Roughness threshold for net attraction of DMT asperities

A rough surface meets a flat one at its high points, called asperities. Each touching asperity pushes on the flat because it is compressed, and pulls on it because the two surfaces adhere. We derive the force of one asperity, add up the forces of all of them, and find the condition under which the sum is a pull. At each line marked "Predict", write down your answer before reading on.

1. Premises and conventions

Premise 1, geometry. A rough body faces a flat body. It carries η asperities per unit nominal area, and contact takes place on these asperities and nowhere else. Each is a paraboloid with the same summit radius of curvature R, so at distance r from its axis its undeformed surface lies r²/(2R) below its summit.

Premise 2, heights. The summit heights z are measured from a reference plane in the rough body and have the probability density

φ(z) = (1/s) exp(−z/s) for z ≥ 0, and φ(z) = 0 for z < 0.   (1)

The reference plane is therefore the level of the lowest summits. The mean of z is s and the mean of z² is 2s², so the height scale s is also the standard deviation of the summit heights.

Premise 3, elasticity. Both bodies are isotropic and linearly elastic, with Young's moduli E₁, E₂ and Poisson's ratios ν₁, ν₂. Contacts are frictionless and small compared with R, and each body deforms as a half-space. The contact modulus E* is defined by

1/E* = (1 − ν₁²)/E₁ + (1 − ν₂²)/E₂.   (2)

Premise 4, attraction. Facing surface elements attract with the stress σ(h) that two parallel planes would have at the local gap h. This is the Derjaguin approximation. The range of σ is taken to be short enough that the paraboloid may be extended to infinite r in summing the attraction. The work of adhesion W > 0 is the work per unit area needed to part two such planes from contact, W = ∫₀^∞ σ(h) dh.

Premise 5, the DMT rule. We use the Derjaguin–Muller–Toporov (DMT) model in its constant-adhesion form. The attraction leaves the elastic shape of the contact unchanged, and at any compression it keeps the value it has at first touch.

Premise 6, counting. An asperity that does not touch the flat carries no force. The asperities deform independently of one another, and they are numerous enough that a sum over them is replaced by an average over φ.

The separation D is the height of the flat above the reference plane, with both taken at their undeformed positions. An asperity of height z then has the overlap

δ = z − D,

and it touches when δ ≥ 0. Forces are positive when they push the bodies apart and negative when they pull them together. Until section 7 we take D ≥ 0.

2. The push of one asperity

Predict: the elastic force grows as some power of δ. Is that power 1, as for a spring, or is it higher?

It is higher, because the contact widens as it is pressed. The paraboloid overlaps the flat over a radius of order √(Rδ). The strain is of order δ divided by this radius, and the force is of order modulus times strain times area, or E* √R δ^(3/2). The threshold will depend on the numerical factor too, so we now find it.

By Boussinesq's solution for a half-space, a normal point force Q moves the surface at distance ρ inward by (1 − ν²)Q/(πEρ). The two bodies feel equal and opposite forces, so by (2) their displacements add up to Q/(πE*ρ). Take Hertz's pressure distribution over a contact circle of radius a,

q(r) = q₀ √(1 − r²/a²),

and superpose these displacements at a point inside the circle, at distance r from its centre.

Use polar coordinates ρ, ψ centred on that point, with ψ measured from the line to the centre. The area element ρ dρ dψ cancels the factor 1/ρ. What remains is the integral of q along each chord through the point, for directions ψ from 0 to π. A chord in direction ψ passes the centre at distance r sin ψ, so its half-length b obeys b² = a² − r² sin²ψ.

At distance y from the midpoint of the chord the pressure is (q₀/a)√(b² − y²). The integral of the square root along the chord is the area of a half-disc, πb²/2. The combined displacement is therefore

u(r) = [1/(πE*)] (πq₀/(2a)) ∫₀^π (a² − r² sin²ψ) dψ
= πq₀(2a² − r²)/(4aE*).

Inside the contact this displacement must remove the overlap of the undeformed surfaces, so u(r) = δ − r²/(2R). Matching the terms in r² and then the constant terms gives

q₀ = 2E*a/(πR) and a² = Rδ.   (3)

The elastic force is the pressure integrated over the circle, ∫₀^a q(r) 2πr dr = (2/3)πa²q₀. Inserting (3) gives Hertz's law,

fₑ = 4E*a³/(3R) = (4/3) E* √R δ^(3/2).   (4)

3. The pull of one asperity

Predict: at first touch, δ = 0, the contact area is zero. Is the adhesive force zero too? If it is not, does it depend on the shape of the function σ(h)?

The force is not zero, because the surfaces attract across the narrow gap around the touching point. At first touch that gap is h = r²/(2R), so r dr = R dh. A ring of area 2πr dr therefore has the area 2πR dh, and premise 4 gives the magnitude of the pull as

fₐ = ∫₀^∞ σ(r²/(2R)) 2πr dr = 2πR ∫₀^∞ σ(h) dh = 2πRW.   (5)

Equal intervals of gap occupy equal areas, so the shape of σ drops out and its integral W remains.

By premise 5 the pull (5) persists at every overlap δ ≥ 0. By premise 6 it is absent for δ < 0. The force law of one asperity is thus

f(δ) = (4/3) E* √R δ^(3/2) − 2πRW for δ ≥ 0,
f(δ) = 0 for δ < 0.   (6)

Push and pull balance at the overlap δ₀ given by

δ₀^(3/2) = 3πW√R/(2E*),   (7)

and for a touching asperity (6) can be written f = fₐ[(δ/δ₀)^(3/2) − 1]. A touching asperity with δ < δ₀ pulls on balance, and one with δ > δ₀ pushes. The sign of the total depends on how the overlaps are distributed about δ₀.

4. Which asperities touch, and how deeply

The asperities that touch are those with z ≥ D. By (1), their number per unit nominal area is

n(D) = η ∫_D^∞ φ(z) dz = η exp(−D/s).   (8)

Predict: move the flat closer, so that D decreases. Every existing contact is compressed further. Does the mean overlap of the touching asperities increase?

It does not. To find the probability density g of the overlap among the touching asperities, put z = D + δ in (1) and divide by the touching fraction exp(−D/s):

g(δ) = (1/s) exp(−(D + δ)/s) / exp(−D/s) = (1/s) exp(−δ/s), δ ≥ 0.   (9)

The separation has cancelled. As the flat advances, the old contacts deepen while new ones enter at zero overlap, and the two changes leave the distribution as it was. The mean overlap is s at every D ≥ 0. Moving the flat changes the number of contacts and leaves unchanged the average of any quantity that is a function of the overlap.

This step needs D ≥ 0, since the exponential form of φ must hold for all heights from D upward.

5. Adding the forces

By premise 6 the net force per unit nominal area is

P(D) = η ∫_D^∞ f(z − D) φ(z) dz.

Change the variable to δ = z − D and use (8) and (9):

P(D) = n(D) ⟨f⟩, with ⟨f⟩ = ∫₀^∞ f(δ) g(δ) dδ.   (10)

Angle brackets denote the average over touching asperities. The pull is the same for all of them, so its average is 2πRW. The push requires the average of δ^(3/2).

Predict: the mean overlap is s. Is ⟨δ^(3/2)⟩ smaller than s^(3/2), equal to it, or larger?

It is larger. The function δ^(3/2) curves upward, so the deep contacts add more than the shallow ones take away. With x = δ/s,

⟨δ^(3/2)⟩ = s^(3/2) ∫₀^∞ x^(3/2) exp(−x) dx.

Integrate by parts twice. The boundary terms vanish each time, since a positive power of x vanishes at zero and the exponential dominates at infinity:

∫₀^∞ x^(3/2) exp(−x) dx = (3/2) ∫₀^∞ x^(1/2) exp(−x) dx
= (3/4) ∫₀^∞ x^(−1/2) exp(−x) dx.

The substitution x = y² turns the last integral into the Gaussian integral 2∫₀^∞ exp(−y²) dy = √π. Hence

⟨δ^(3/2)⟩ = (3√π/4) s^(3/2),   (11)

where the factor 3√π/4 equals 1.329. The 3/4 in (11) cancels the 4/3 in Hertz's law, and the mean push is √π E* √R s^(3/2). Equation (10) becomes

P(D) = η exp(−D/s) [√π E* √R s^(3/2) − 2πRW].   (12)

6. The threshold

Predict: can you change the sign of P by choosing a different D ≥ 0, or by packing in more asperities?

Neither choice changes it. The factor η exp(−D/s) is positive, and the bracket in (12) contains neither D nor η. To read off the sign, divide the mean push by the pull:

√π E* √R s^(3/2)/(2πRW) = θ/(2√π), with θ = E* s^(3/2)/(W√R).   (13)

The numerator and the denominator of θ both have the dimension of force divided by the square root of length, so θ is a pure number. Define θₜ = 2√π = 3.545. Then

P(D) = 2πRWη exp(−D/s) (θ/θₜ − 1).   (14)

This gives the result. Under premises 1 to 6:

If E* s^(3/2)/(W√R) < 2√π, the net force is attractive at every separation D ≥ 0.

If E* s^(3/2)/(W√R) > 2√π, the net force is repulsive at every separation D ≥ 0.

If E* s^(3/2)/(W√R) = 2√π, the net force is zero at every separation D ≥ 0.

To express the condition as a limit on roughness, square the equation θ = θₜ and solve for s. The threshold height scale is

sₜ = (4πW²R/E*²)^(1/3),   (15)

and θ/θₜ = (s/sₜ)^(3/2). Surfaces with s < sₜ attract.

Predict: which raises the tolerated roughness more, doubling W or doubling R?

Doubling W does. By (15) it multiplies sₜ by 2^(2/3), whereas doubling R multiplies it by 2^(1/3). A larger W strengthens the pull and leaves the push unchanged. A larger R strengthens the pull in proportion to R, but it also strengthens the push in proportion to √R.

Predict: at the threshold the pushing and pulling contacts cancel. Are they equal in number?

They are not. Combining (7) with the definition of θ gives

(δ₀/s)^(3/2) = 3π/(2θ).   (16)

At θ = θₜ the right side is 3√π/4, so δ₀/s = 1.21. By (9), the fraction of contacts with overlap below δ₀ is 1 − exp(−δ₀/s), which at the threshold is 70 percent. The pulling contacts are the majority. None of them can pull with more than fₐ, whereas the push of a deep contact has no upper bound, and so a minority of deep contacts balances them.

The same averaging gives the real contact area. By (3), one contact has the area πa² = πRδ, whose mean is πRs. The fraction of the nominal area in contact is therefore

A(D) = πRs n(D) = πηRs exp(−D/s).   (17)

Dividing (14) by (17) gives P/A = (2W/s)(θ/θₜ − 1). The net force is proportional to the real contact area, and the constant of proportionality changes sign at the threshold.

7. The roles of the range of D and of the exponential

Predict: if θ < θₜ, the bodies attract at every D ≥ 0. With no external load, what stops their approach?

The supply of new contacts runs out. At D = 0 every asperity touches, so for D < 0 the total pull stays at ηfₐ per unit area while every overlap keeps growing. Put ξ = −D/s, which is now positive, and x = z/s. The overlap is δ = s(x + ξ), and averaging (6) over all heights gives

P = ηfₐ [(s/δ₀)^(3/2) J(ξ) − 1],
J(ξ) = ∫₀^∞ (x + ξ)^(3/2) exp(−x) dx.   (18)

At ξ = 0 we have J = 3√π/4, so by (16) this expression joins (14) continuously. The integrand increases with ξ, and therefore P rises steadily as the flat moves below the reference plane. For θ ≥ θₜ it starts from a value that is zero or positive, so the force is repulsive at all D < 0.

For θ < θₜ the force starts from a negative value. Since J(ξ) > ξ^(3/2), it has become positive by ξ = δ₀/s. It therefore has a single zero, at a separation D₀ between −δ₀ and 0 that is fixed by

J(−D₀/s) = 3π/(2θ).   (19)

This equilibrium is stable, because the force is repulsive below D₀ and attractive above it.

For θ < θₜ the attraction is strongest at D = 0, since P rises from there in both directions. The tension per unit nominal area that must be overcome to part the bodies is thus

Pₘ = 2πRWη (1 − θ/θₜ).   (20)

It falls continuously to zero as the roughness approaches the threshold.

Predict: would the sign also be independent of separation if the heights were spread uniformly between 0 and H?

It need not be. For 0 ≤ D < H the overlaps would be uniform between 0 and H − D, which gives ⟨δ^(3/2)⟩ = (2/5)(H − D)^(3/2). The mean force would be negative for H − D < (5/2)^(2/3) δ₀ and positive for larger H − D. If H exceeds (5/2)^(2/3) δ₀, the force changes sign while asperities are still coming into contact. The single sign in (14) comes from the cancellation of D in (9), which is a property of the exponential distribution.

8. Numerical illustration: hydrophilic silicon

Consider a model of two silicon wafers, one flat and one with the summit height scale s = 0.2 nm. The hydrophilic termination is represented by an assumed work of adhesion W = 0.1 J/m², with no separate surface layer. We also assume a summit radius R = 1000 nm and an asperity density η = 10⁹ cm⁻². The results below belong to this model.

The compiled elastic constants of silicon (Oses 2018) are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. To meet premise 3, we replace the cubic crystal by an isotropic solid. It has the crystal's bulk modulus B and a shear modulus G equal to the mean of the Voigt average G′ and the Reuss average G″:

B = (C₁₁ + 2C₁₂)/3 = 97.8 GPa,
G′ = (C₁₁ − C₁₂ + 3C₄₄)/5 = 68.0 GPa,
G″ = 5(C₁₁ − C₁₂)C₄₄/[4C₄₄ + 3(C₁₁ − C₁₂)] = 64.9 GPa,
G = (G′ + G″)/2 = 66.5 GPa.

The relations of isotropic elasticity then give

E = 9BG/(3B + G) = 163 GPa,
ν = (3B − 2G)/[2(3B + G)] = 0.223.

For two bodies of this solid, (2) gives E* = E/[2(1 − ν²)] = 85.5 GPa.

Predict: evaluate θ from these values. Do the wafers attract?

Equation (13) gives θ = 2.42, which is below θₜ = 3.54, so they attract at every D ≥ 0. Each contact pulls with 2πRW = 628 nN and pushes on average with √π E* √R s^(3/2) = 429 nN. The mean force per contact is ⟨f⟩ = −199 nN. The balance overlap (7) is δ₀ = 0.312 nm, and 79 percent of the contacts pull on balance.

Equation (14) gives the net force per unit nominal area:

at D = 0, P = −1.99 MPa;
at D = 0.2 nm, P = −0.734 MPa;
at D = 0.6 nm, P = −0.0993 MPa.

At D = 0 the real contact covers 0.63 percent of the nominal area, by (17). Solving (19) numerically places the unloaded wafers at D₀ = −0.081 nm, and by (20) a tension of Pₘ = 1.99 MPa is needed to part them.

Predict: keep E*, W, R and η fixed and raise the height scale to 0.3 nm. Do the wafers still attract?

They do not. The threshold (15) is sₜ = 0.258 nm, which lies between the two height scales. At s = 0.3 nm we have θ = 4.45, the mean force per contact is +160 nN, and the net force is repulsive at every separation. The model wafers with s = 0.2 nm keep their net attraction as long as the height scale grows by less than 29 percent.

How does the net force vary with separation on the two sides of the threshold? The plot shows (14) for D ≥ 0 at s = 0.2 nm and s = 0.3 nm, with E*, W, R and η fixed at the values above; at the threshold sₜ = 0.258 nm the force would lie on the line P = 0. The smoother pair starts at P = −1.99 MPa and the rougher pair at +1.60 MPa, and each curve decays as exp(−D/s) without crossing zero, because withdrawing the flat reduces the number of contacts and leaves their mean force unchanged.

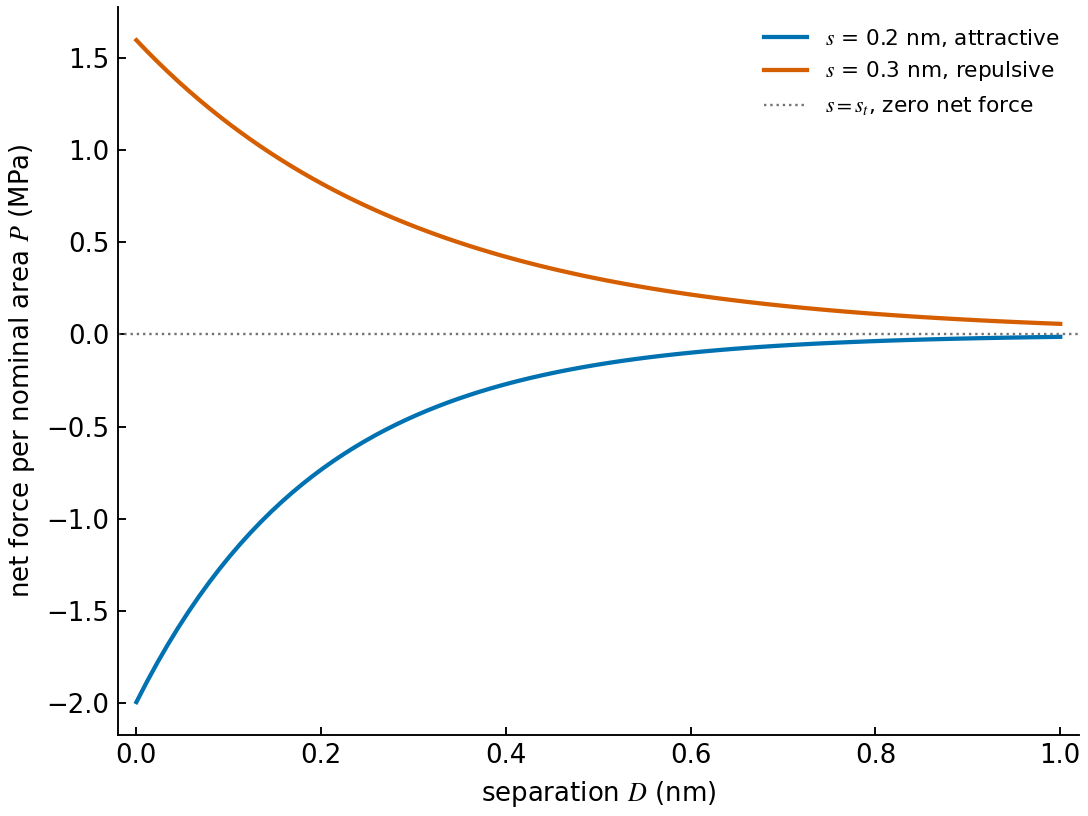

